\section*{Signal-to-distortion ratio of an ideal envelope limiter: a two-level model}

\subsection*{Problem}

An ideal envelope limiter reduces the crest factor of a signal ahead of an LDMOS amplifier. The complex envelope $x$ is scaled so that $|x|^2$ is the instantaneous power. Its mean power is $P=\langle|x|^2\rangle$, where angle brackets denote the ensemble average, and its phase is uniformly distributed and independent of $|x|$. The limiter has no memory, keeps the phase and clips at $A_m>0$:
\begin{equation}
y=\begin{cases} x, & |x|\le A_m,\\ A_m\,x/|x|, & |x|>A_m,\end{cases}
\qquad g=\frac{A_m}{\sqrt P}.
\end{equation}
The amplifier is assumed to be noiseless and to have a constant gain for envelopes up to $A_m$. Distortion is the part of $y$ uncorrelated with $x$, and the total signal-to-distortion ratio (SDR) counts its power at all frequencies.

\begin{enumerate}
\item[(a)] Express the SDR through moments of the envelope.
\item[(b)] Find the smallest number of envelope levels that gives distortion, and solve that model.
\item[(c)] Find the SDR for a circular complex Gaussian input.
\item[(d)] Choose the levels so that the model reproduces the Gaussian result at any given $g$.
\item[(e)] Evaluate both for a clipping level 8 dB above the mean input power. Compare with a two-level input that keeps the Gaussian clipping probability.
\end{enumerate}

\subsection*{Solution (a): two moments fix the ratio}

Put $r=|x|/\sqrt P$ and $f=|y|/\sqrt P=\min(r,g)$, so that $\langle r^2\rangle=1$. Write $y=ax+d$ and require $\langle d\,x^*\rangle=0$. Since $x$ and $y$ have the same phase, the correlated gain $a$ is real. The gain and the normalised output power $B$ are
\begin{equation}
a=\frac{\langle y\,x^*\rangle}{P}=\langle rf\rangle,
\qquad
B=\frac{\langle|y|^2\rangle}{P}=\langle f^2\rangle .
\end{equation}
The powers of the uncorrelated parts $ax$ and $d$ add, so
\begin{equation}\label{eq:sdr}
D=\frac{\langle|d|^2\rangle}{P}=B-a^2,
\qquad
\mathrm{SDR}=\frac{a^2}{D}.
\end{equation}
Because $|y|\le A_m$, the assumed amplifier multiplies both parts by the same gain and leaves this ratio unchanged.

Define the clipped excess $c=r-f$ and its moments $M_1=\langle c\rangle$ and $M_2=\langle c^2\rangle$. Wherever $c\neq0$ we have $r=g+c$, so $\langle rc\rangle=gM_1+M_2$. Substituting $f=r-c$ gives
\begin{equation}\label{eq:moments}
a=1-gM_1-M_2,
\qquad
B=1-2gM_1-M_2 .
\end{equation}
At a given $g$, two inputs with the same $M_1$ and $M_2$ therefore have the same gain, output power and SDR.

\subsection*{Solution (b): the smallest model}

With one level, $r=1$ and $f=\min(1,g)$. Then $a=f$ and $B=f^2$, so $D=0$: a constant envelope is rescaled without distortion.

Take two levels with $0<r_1<g<r_2$, occupied with probabilities $1-p$ and $p$, where $0<p<1$. Let $\delta=r_2-g$ be the overshoot. The normalisation is
\begin{equation}\label{eq:norm}
(1-p)\,r_1^2+p\,r_2^2=1 .
\end{equation}
The output levels are $r_1$ and $g$, which gives
\begin{equation}\label{eq:twogain}
a=(1-p)\,r_1^2+p\,g\,r_2=1-p\,r_2\delta,
\qquad
B=(1-p)\,r_1^2+p\,g^2 .
\end{equation}
On level $k$ the distortion is $d=\sqrt P\,\epsilon_k\,x/|x|$. With \eqref{eq:norm}, its amplitudes are
\begin{equation}
\epsilon_1=r_1-ar_1=p\,r_1r_2\,\delta,
\qquad
\epsilon_2=g-ar_2=-(1-p)\,r_1^2\,\delta .
\end{equation}
They satisfy $(1-p)r_1\epsilon_1+p\,r_2\epsilon_2=0$, as the definition of $d$ requires. The unclipped level also carries distortion, because it passes with unit gain while the reference gain $a$ is below one. The distortion power is
\begin{equation}\label{eq:twoD}
\begin{aligned}
D&=(1-p)\,\epsilon_1^2+p\,\epsilon_2^2\\
&=p(1-p)\,r_1^2\delta^2\left[p\,r_2^2+(1-p)\,r_1^2\right]
=p(1-p)\,r_1^2\delta^2 .
\end{aligned}
\end{equation}
This is positive, so two is the smallest number of levels that gives distortion. The ratio is
\begin{equation}\label{eq:twoSDR}
\mathrm{SDR}_2=\frac{(1-p\,r_2\delta)^2}{p(1-p)\,r_1^2\delta^2}.
\end{equation}

\subsection*{Solution (c): the Gaussian input}

For a circular complex Gaussian input, $r$ has the Rayleigh density $2r\,e^{-r^2}$, and the clipping probability is $e^{-g^2}$. With the convention $\operatorname{erfc}(g)=(2/\sqrt\pi)\int_g^\infty e^{-t^2}\,dt$, integration by parts gives
\begin{equation}\label{eq:gaussM}
\begin{aligned}
M_1&=\int_g^\infty (r-g)\,2r\,e^{-r^2}\,dr
=\int_g^\infty e^{-r^2}\,dr
=\frac{\sqrt\pi}{2}\operatorname{erfc}(g),\\
M_2&=\int_g^\infty (r-g)^2\,2r\,e^{-r^2}\,dr
=\int_g^\infty 2(r-g)\,e^{-r^2}\,dr
=e^{-g^2}-2gM_1 .
\end{aligned}
\end{equation}
Inserting these in \eqref{eq:moments} yields
\begin{equation}\label{eq:gaussA}
a=1-e^{-g^2}+\frac{\sqrt\pi}{2}\,g\operatorname{erfc}(g),
\qquad
B=1-e^{-g^2},
\end{equation}
and \eqref{eq:sdr} becomes the general statement
\begin{equation}\label{eq:gaussSDR}
\boxed{\;\mathrm{SDR}=\frac{a^2}{1-e^{-g^2}-a^2}\;}
\end{equation}
It holds for every $g>0$, for a circular Gaussian input and a memoryless, phase-preserving limiter, with no filter after the limiter.

\subsection*{Solution (d): matching the model}

The two-level moments are $M_1=p\delta$ and $M_2=p\delta^2$. Equate them to the Gaussian values \eqref{eq:gaussM}. Then $p\,r_2^2=pg^2+2gM_1+M_2=pg^2+1-B$, and \eqref{eq:norm} fixes the lower level:
\begin{equation}\label{eq:match}
\delta=\frac{M_2}{M_1},
\qquad
p=\frac{M_1^2}{M_2},
\qquad
r_1^2=\frac{B-pg^2}{1-p}.
\end{equation}

These values must satisfy the premises of (b). Both moments are positive, so $\delta>0$ and $p>0$. The Cauchy--Schwarz inequality, applied to $c$ and the indicator of the event $r>g$, gives $M_1^2<M_2\,e^{-g^2}$; it is strict because $c$ is not constant on that event. Hence $p<e^{-g^2}<1$. For the Gaussian input, $f$ equals $g$ with probability $e^{-g^2}$ and is spread between $0$ and $g$ otherwise, so
\begin{equation}
pg^2<g^2e^{-g^2}<B<g^2 .
\end{equation}
By \eqref{eq:match}, this gives $0<r_1^2<g^2$.

An admissible two-level input thus exists for every $g>0$, with levels and probabilities that depend on $g$. By (a) it has the Gaussian $a$ and $B$, so \eqref{eq:twoSDR} equals \eqref{eq:gaussSDR} exactly.

As a check, let $g\to0$. Equation \eqref{eq:gaussA} gives $a/g\to\sqrt\pi/2$ and $B/g^2\to1$. In the model, $p\to\pi/4$, $\delta\to2/\sqrt\pi$ and $r_1/g\to1$, so $\mathrm{SDR}_2$ approaches the limiting value of $p/(1-p)$. Both routes give
\begin{equation}
\lim_{g\to0}\mathrm{SDR}=\frac{\pi}{4-\pi},
\end{equation}
which is 5.63 dB, with power ratios expressed as $10\log_{10}$.

\subsection*{Solution (e): numbers}

A clipping level of 8 dB means $g^2=6.310$ and $g=2.512$. Equation \eqref{eq:gaussM} gives $10^4M_1=3.384$ and $10^4M_2=1.189$. The matched overshoot is then $\delta=0.3514$.

For the comparison input, marked by primes, replace the Gaussian envelopes below and above $g$ by their respective root-mean-square (rms) values. Since $r^2$ is exponentially distributed,
\begin{equation}\label{eq:rms}
p'=e^{-g^2},
\qquad
r_2'^2=1+g^2,
\qquad
r_1'^2=\frac{1-(1+g^2)\,e^{-g^2}}{1-e^{-g^2}} .
\end{equation}
This choice keeps the clipping probability and the power of the unclipped samples, and hence keeps $B$. The gain changes by
\begin{equation}
a'-a=g\,e^{-g^2}\left[\sqrt{1+g^2}-\langle r\rangle_{r>g}\right]>0,
\end{equation}
where $\langle r\rangle_{r>g}=g+M_1e^{g^2}$ is the mean of the clipped envelopes. The bracket is positive because the rms value of a non-constant quantity exceeds its mean. A larger gain at equal $B$ means a smaller $D$ and a higher SDR.

In the table, the Gaussian column follows from \eqref{eq:gaussA} and \eqref{eq:gaussSDR}. The two-level columns follow from \eqref{eq:twogain}, \eqref{eq:twoD} and \eqref{eq:twoSDR}, with the parameters \eqref{eq:match} and \eqref{eq:rms} respectively.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Gaussian & Two levels, matched & Two levels, rms\\
\hline
Lower level $r_1$ & -- & 0.9965 & 0.9942\\
Upper level $r_2$ & -- & 2.8632 & 2.7036\\
Clipping probability (\%) & 0.182 & 0.0963 & 0.182\\
$10^3(1-a)$ & 0.9688 & 0.9688 & 0.9428\\
$10^3(1-B)$ & 1.819 & 1.819 & 1.819\\
$10^4D$ & 1.179 & 1.179 & 0.6598\\
SDR (dB) & 39.27 & 39.27 & 41.80\\
\hline
\end{tabular}
\end{center}

The matched model reproduces the Gaussian gain, output power and distortion while clipping 0.53 times as often. The rms model clips as often as the Gaussian input but overstates the SDR by 2.52 dB.

The clipping level $20\log_{10}g$ is varied in the figure, which shows the SDR of the three inputs at fixed mean power, with the parameters \eqref{eq:match} and \eqref{eq:rms} recomputed at each $g$. The matched curve coincides with the Gaussian one throughout, and both fall toward 5.63 dB as $g\to0$. The rms curve lies above them at every level and, under strong clipping, passes through a minimum and rises again, so its error grows far beyond that at 8 dB.

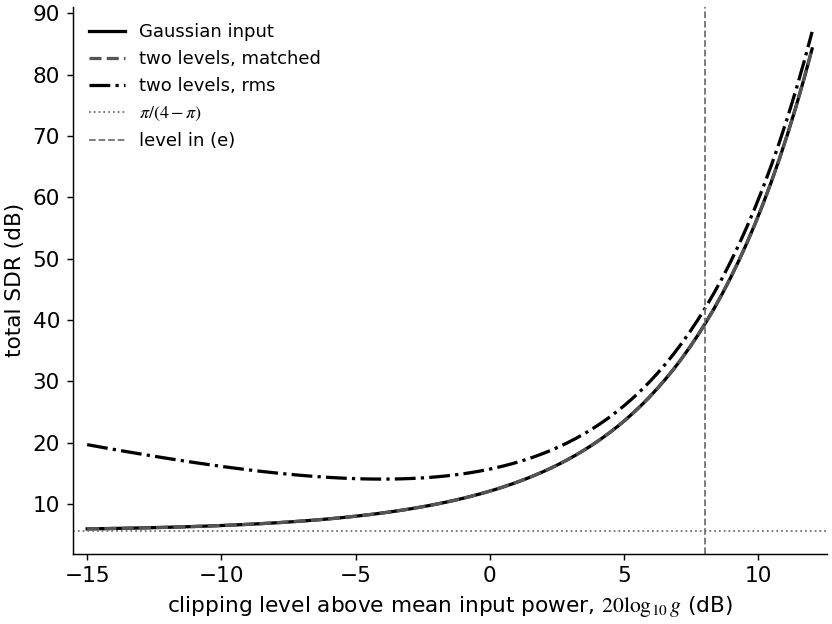

With the Gaussian input, the amplifier receives a signal of peak-to-mean power ratio $g^2/B$, or 8.008 dB. The correlated gain of the limiter is $a=0.99903$, and the total SDR at the input and output of the assumed amplifier is 39.27 dB.